# Why does the index of a space-group subgroup split into two factors, and how do I get them from diffraction data?

## Question

I have an exercise on SrTiO₃. The parent phase is the cubic perovskite, $G=Pm\bar3m$, with $a_0$ = 3.905 Å (compiled room-temperature value, Zhang 2017). The following readings, made up for the exercise and rounded, describe one domain of a distorted low-temperature phase.

The reflections index on a body-centred cell with right angles and edges $a_t,a_t,c_t$, where $a_t$ = 5.511 Å and $c_t$ = 7.802 Å. The two lengths have independent standard deviations $\sigma_L$ = 0.001 Å.

Weak reflections appear at $\mathbf h/2$ in pseudo-cubic reciprocal coordinates, with $z$ along $c_t$. Their amplitudes are moduli of the structure factor per formula unit, divided by the oxygen scattering length, with thermal factors removed:

| Amplitude | $\mathbf h$ | Reading |
|---|---|---|
| $A_1$ | $(3,1,1)$ | 0.217 |
| $A_2$ | $(3,-1,1)$ | 0.222 |
| $A_3$ | $(1,3,1)$ | 0.223 |
| $A_4$ | $(-1,3,1)$ | 0.220 |
| $A_5$ | $(1,1,3)$ | below 0.02 |
| $A_6$ | $(-1,1,3)$ | below 0.02 |

Each of the first four has an independent standard deviation $\sigma_A$ = 0.004. They also share a scale factor with relative standard deviation $\kappa$ = 0.02.

How do I find the space group $H$ of this phase, the index $[G:H]$ and the size of the distortion? Why should the index be a point-group factor times a cell factor? And what do error bars mean for an integer?

## Answer

### 1. Hermann's theorem

Write a space-group operation as $(W|\mathbf w)$, acting as $\mathbf x\mapsto W\mathbf x+\mathbf w$. The map $p:(W|\mathbf w)\mapsto W$ is a homomorphism. Its kernel in $G$ is the normal subgroup $T(G)$ of all pure translations, centring translations included. Its image is the finite point group $P_G$.

Let $H$ be a subgroup of finite index, so that $T(H)=H\cap T(G)$ and $P_H=p(H)$. A subgroup is *translationengleiche* (a t-subgroup) if it keeps all translations. It is *klassengleiche* (a k-subgroup) if it keeps the whole point group.

> **Theorem.** There is a unique group $M$ with $H\le M\le G$ that is a t-subgroup of $G$ and has $H$ as a k-subgroup. It is $M=H\,T(G)$.

**Existence.** Since $T(G)$ is normal, $H\,T(G)=T(G)\,H$ is a group. An element $g\in G$ has the same linear part as some $g'\in H$ if and only if $g'^{-1}g\in T(G)$. Therefore

$$M=\{g\in G:\ p(g)\in P_H\},$$

which gives $T(M)=T(G)$ and $P_M=P_H$.

**Uniqueness.** Any other candidate $M'$ contains both $H$ and $T(G)$, so it contains $M$. All its linear parts lie in $P_H$, so it is contained in $M$.

**The index.** The cosets $gM$ correspond one to one to the cosets $p(g)P_H$ in $P_G$. Each coset of $H$ in $M$ has the form $tH$ with $t\in T(G)$, and $tH=t'H$ means $t^{-1}t'\in T(H)$. These cosets are thus counted by the points of the parent lattice in one primitive cell of $T(H)$. Indices multiply along a chain of subgroups, so

$$[G:H]=i_t\,i_k,\qquad i_t=[G:M]=\frac{|P_G|}{|P_H|},\qquad i_k=[M:H]=\frac{V_H}{V_G},$$

where $V_H$ and $V_G$ are **primitive** cell volumes.

If $H$ is a maximal subgroup, then $M=H$ or $M=G$. In the first case $H$ is a t-subgroup and in the second a k-subgroup. It cannot be both, because $i_t=i_k=1$ would mean $H=G$.

### 2. The cell gives $i_k$

I describe both phases in pseudo-cubic fractional coordinates, which removes the homogeneous strain, and take $H\le G$ in those coordinates. I assume that the principal strains are smaller in magnitude than $e_{\max}$ = 0.01, and I assign $a_0$ an assumed standard deviation $\sigma_0$ = 0.001 Å. Errors are propagated to first order.

The body-centred cell holds two lattice points. With $e_V$ the volume strain, the measured ratio of primitive volumes is

$$r=\frac{a_t^2c_t}{2a_0^3}=i_k(1+e_V).$$

Taking the logarithmic differential and adding the independent contributions in quadrature gives

$$\left(\frac{\sigma_r}{r}\right)^2=\left(\frac{2\sigma_L}{a_t}\right)^2+\left(\frac{\sigma_L}{c_t}\right)^2+\left(\frac{3\sigma_0}{a_0}\right)^2 .$$

Your data give $r$ = 1.9896 ± 0.0017. The strain bound puts $i_k$ between $r/(1+e_{\max})^3$ = 1.93 and $r/(1-e_{\max})^3$ = 2.05, so $i_k=2$. The remainder is a volume strain $e_V$ = (-0.52 ± 0.09) %.

A sublattice of index 2 is the kernel of a homomorphism from $\mathbb Z^3$ onto $\mathbb Z_2$. It therefore consists of the $\mathbf n$ with $\mathbf m\cdot\mathbf n$ even, for one of the seven nonzero vectors $\mathbf m$ with entries 0 or 1. If some $m_j=0$, the cube edge $\mathbf e_j$ survives as a translation.

The shortest translation of your lattice is 1.41 times $a_0$, too long for a cube edge within the strain bound. Hence $\mathbf m=(1,1,1)$ and

$$T(H)=\{\mathbf n:\ n_1+n_2+n_3\ \text{even}\}.$$

Your cell has edges $(1,-1,0)$, $(1,1,0)$ and $(0,0,2)$, with centring vector $(1,0,1)$. The reciprocal lattice gains the points $\mathbf h/2$ with all $h_j$ odd, in agreement with your labels.

The departure from a cubic metric does not involve $a_0$:

$$\tau=\frac{c_t}{\sqrt2\,a_t}-1,\qquad \sigma_\tau=(1+\tau)\,\sigma_L\sqrt{a_t^{-2}+c_t^{-2}} .$$

The result is $\tau$ = 0.00106 ± 0.00022.

### 3. The amplitudes give the distortion

As a model I put Ti at the integer points $\mathbf n$ and Sr at the cube centres, and let the oxygen octahedra turn in opposite senses in neighbouring cells. With $\epsilon(\mathbf n)=(-1)^{n_1+n_2+n_3}$, the oxygen positions are

$$\mathbf x_{\mathbf n j}=\mathbf n+\tfrac12\mathbf e_j+\tfrac12\,\epsilon(\mathbf n)\,\boldsymbol\eta\times\mathbf e_j,\qquad j=1,2,3.$$

The three components of the axial vector $\boldsymbol\eta$ are the unknowns, assumed small. The two octahedra that share an oxygen assign it the same displacement, since both the sense of rotation and the lever arm change sign.

In kinematic diffraction each atom contributes a phase factor $e^{i\pi\mathbf h\cdot\mathbf x}$. For odd $h_j$ we have $e^{i\pi\mathbf h\cdot\mathbf n}=\epsilon(\mathbf n)$, so Sr and Ti cancel between even and odd cells. Averaged over the two kinds of cell, oxygen $j$ contributes $i^{h_j}\,i\sin[\tfrac\pi2(\mathbf h\times\boldsymbol\eta)_j]$. Writing $i^{h_j}=is_j$ with $s_j=\sin(\pi h_j/2)=\pm1$, the normalised structure factor is

$$f(\mathbf h)=-\sum_{j}s_j\sin\!\left[\tfrac\pi2(\mathbf h\times\boldsymbol\eta)_j\right]\simeq-\tfrac\pi2\,\boldsymbol\eta\cdot(\mathbf s\times\mathbf h),$$

where the last form is of first order in $\boldsymbol\eta$. For your six reflections this gives

$$A_{1,2}=2\pi|\eta_z\mp\eta_y|,\qquad A_{3,4}=2\pi|\eta_z\mp\eta_x|,\qquad A_{5,6}=2\pi|\eta_x\mp\eta_y|.$$

**Choosing the branch.** The first pair says that one of $|\eta_y|,|\eta_z|$ is $(A_1+A_2)/4\pi$ = 0.0349 and the other is $|A_1-A_2|/4\pi$ = 0.0004. The second pair likewise gives one large and one small value for $|\eta_x|,|\eta_z|$. So either $\eta_z$ is the single large component, or $\eta_x$ and $\eta_y$ are both large and $\eta_z$ is small.

On the second branch the larger of $A_5,A_6$ would be $(A_1+A_2+A_3+A_4)/2$ = 0.441. This exceeds your limit of 0.02, so the first branch holds. Because $f$ is odd in $\boldsymbol\eta$, the amplitudes leave the overall sign open, and I choose $\eta_z>0$.

The plot below shows the first-order amplitudes as $\boldsymbol\eta$ turns through an angle $\theta$ from the $z$ axis to the direction $(1,1,0)$, with $\eta_x=\eta_y$, so that $A_5=0$, and with its length adjusted to keep the mean of $A_1,\dots,A_4$ at the measured 0.2205. These four amplitudes coincide only at the two ends, which are the two branches, so they cannot decide between them. The amplitude $A_6$ does decide, since it lies below the limit of 0.02 only close to the $z$ axis and reaches 0.441 at the other end.

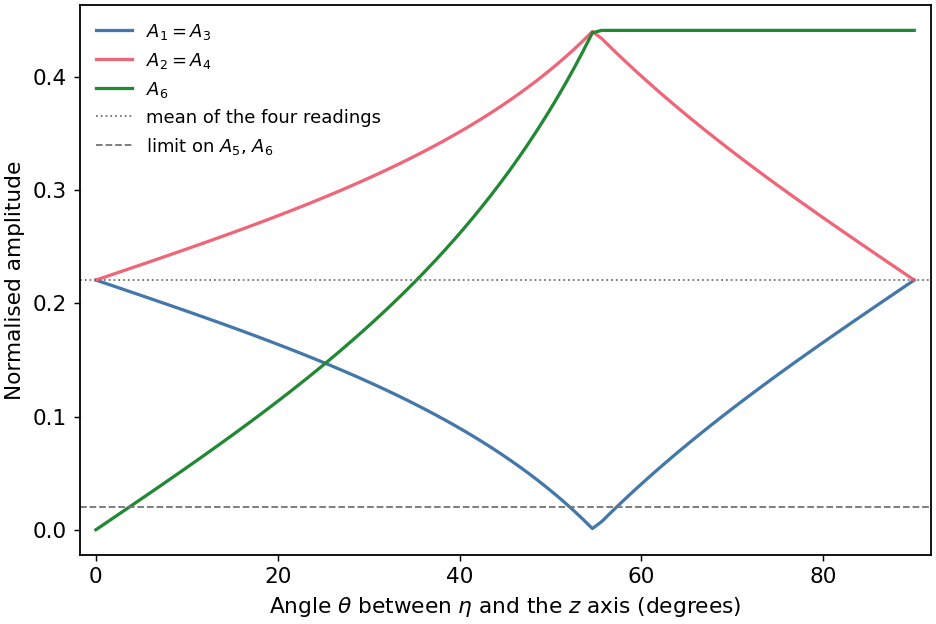

**Least squares.** The first four equations now read $\mathbf A=D\boldsymbol\eta$, with

$$D=2\pi\begin{pmatrix}0&-1&1\\0&1&1\\-1&0&1\\1&0&1\end{pmatrix},\qquad D^{\mathsf T}D=4\pi^2\,\mathrm{diag}(2,2,4).$$

The estimate $(D^{\mathsf T}D)^{-1}D^{\mathsf T}\mathbf A$ is

$$\eta_x=\frac{A_4-A_3}{4\pi},\qquad \eta_y=\frac{A_2-A_1}{4\pi},\qquad \eta_z=\frac{A_1+A_2+A_3+A_4}{8\pi}.$$

Its covariance from the independent errors is $\sigma_A^2(D^{\mathsf T}D)^{-1}$. The components are therefore uncorrelated, with $\sigma_x=\sigma_y=\sigma_A/(2\sqrt2\,\pi)$ and $\sigma_z=\sigma_A/(4\pi)$:

| Component | Estimate | Standard deviation |
|---|---|---|
| $\eta_x$ | -0.00024 | 0.00045 |
| $\eta_y$ | 0.00040 | 0.00045 |
| $\eta_z$ | 0.03509 | 0.00032 |

The common scale factor multiplies all three components alike and leaves the direction of $\boldsymbol\eta$ unchanged. Both transverse components lie within one standard deviation of zero, so I adopt $\boldsymbol\eta=(0,0,\eta)$.

**The rotation angle.** For this direction the unexpanded structure factor gives the same amplitude for all four reflections,

$$A(\eta)=\sin\frac{\pi\eta}{2}+\sin\frac{3\pi\eta}{2}.$$

The fit sets $A(\eta)$ equal to the mean reading $\bar A$ = 0.2205. It has $\chi^2=\sum_i(A_i-\bar A)^2/\sigma_A^2$ = 1.3 for three degrees of freedom. The small root is $\eta$ = 0.03522, which differs from the linear estimate by less than $\sigma_z$.

The oxygen at $(\tfrac12,0,0)$ moves to $(\tfrac12,\tfrac\eta2,0)$, so the Ti–O bond turns through $\varphi=\arctan\eta$. From $d\bar A=A'(\eta)\,d\eta$ and $d\varphi=d\eta/(1+\eta^2)$,

$$\sigma_\varphi=\frac{\sqrt{\sigma_A^2/4+\kappa^2\bar A^2}}{(1+\eta^2)\,A'(\eta)},\qquad A'(\eta)=\frac\pi2\cos\frac{\pi\eta}{2}+\frac{3\pi}{2}\cos\frac{3\pi\eta}{2}.$$

This gives $\varphi$ = 2.02° ± 0.04°. The scale factor contributes 0.041° and the independent errors contribute 0.018°, so the scale is the larger source of uncertainty.

### 4. The direction of $\boldsymbol\eta$ gives $i_t$

With the origin on Ti, $G$ consists of all $(W|\mathbf n)$ with $W$ one of the 48 signed permutation matrices and $\mathbf n$ an integer vector. Such a $W$ preserves the parity of $n_1+n_2+n_3$, and an odd translation exchanges the two senses of rotation. The axial vector therefore transforms as

$$\boldsymbol\eta\mapsto\epsilon(\mathbf n)\,(\det W)\,W\boldsymbol\eta ,$$

and $H$ is the set of operations that fix it. A reversal of sign can be undone by an odd translation, so

$$P_H=\{W:\ W\boldsymbol\eta=\pm\boldsymbol\eta\}.$$

For $(0,0,\eta)$, the matrix $W$ can be any of the 8 signed permutations of $x,y$, combined with either sign of $z$. For $(\eta,\eta,0)$, the free choices are the exchange of $x$ and $y$, their common sign, and the sign of $z$. For $(0,\eta',\eta)$ with $0<|\eta'|<|\eta|$, they are the sign of $x$ and the common sign of $y$ and $z$. All these operations also preserve the measured metric.

| $\boldsymbol\eta$ | Order of $P_H$ | $i_t$ | $i_k$ | $[G:H]$ |
|---|---|---|---|---|
| $(0,0,\eta)$, adopted | 16 | 3 | 2 | 6 |
| $(\eta,\eta,0)$, rejected branch | 8 | 6 | 2 | 12 |
| $(0,\eta',\eta)$ | 4 | 12 | 2 | 24 |

For the adopted solution $P_H=4/mmm$. Hermann's group combines this point group with all parent translations, so $M=P4/mmm$. The symbol of $H$ follows from its lattice and these operations:

- The fourfold rotation about $z$ and the mirror $z\mapsto-z$ fix $\boldsymbol\eta$ with $\mathbf n=0$, giving $4/m$.
- The reflection $x\leftrightarrow y$, normal to an edge of the tetragonal cell, reverses $\boldsymbol\eta$. Combined with $\mathbf n=(0,0,1)$, half of $c_t$, it is a $c$ glide in $H$.
- The reflection $x\mapsto-x$, normal to a diagonal of the tetragonal base, also reverses $\boldsymbol\eta$. Combined with $\mathbf n=(1,0,0)$, it is a mirror at $x=\tfrac12$.

With the body-centred lattice these give $H=I4/mcm$.

The six cosets of $H$ correspond to the six domain states $\pm\eta\,\mathbf e_j$. The factor $i_t=3$ counts the choices of axis. The factor $i_k=2$ counts the two signs on each axis, which are antiphase states related by a lost translation.

**The two steps cannot be taken in the opposite order here.** Suppose a group $K$ between $H$ and $G$ had point group $P_G$ and translations $T(H)$. Each $W$ would occur in $K$ with translations of one parity, making $W\mapsto\epsilon(\mathbf n)$ a homomorphism to $\pm1$. The twofold rotation about $x$ is the square of a fourfold rotation, so it would occur with even translations. In $H$ it needs odd ones, because it reverses $\boldsymbol\eta$. No such $K$ exists.

### 5. What the errors mean for the integers

To make $i_k$ equal to 1 or 3 within the strain bound, $r$ would have to fall to $(1+e_{\max})^3$ or rise to $3(1-e_{\max})^3$. The nearer of these values is 539 standard deviations away.

For $i_t$ the data give a lower bound. The tetragonality $\tau$ is 4.8 standard deviations from zero. A nonzero $\tau$ forces every operation to preserve the $z$ axis, so $P_H\le4/mmm$, and by Lagrange's theorem $i_t$ is a multiple of 3.

At two standard deviations, the amplitudes bound both transverse components of $\boldsymbol\eta$ by 0.0013 in magnitude. By the last row of the table, a nonzero $\eta_y$ inside this bound, with $\eta_x=0$, would raise the index to 24. The value $i_t=3$ is thus the smallest compatible with the data, and it rests on the premise that the two components consistent with zero vanish.

With that premise, the rotation model gives $\varphi$ = 2.02° ± 0.04° about $z$ and the chain

$$Pm\bar3m\ \xrightarrow{\ t,\ 3\ }\ P4/mmm\ \xrightarrow{\ k,\ 2\ }\ I4/mcm,\qquad [G:H]=3\times2=6 .$$

Each step has prime index and is therefore maximal, while $I4/mcm$ is not maximal in $Pm\bar3m$, since $P4/mmm$ lies strictly between them.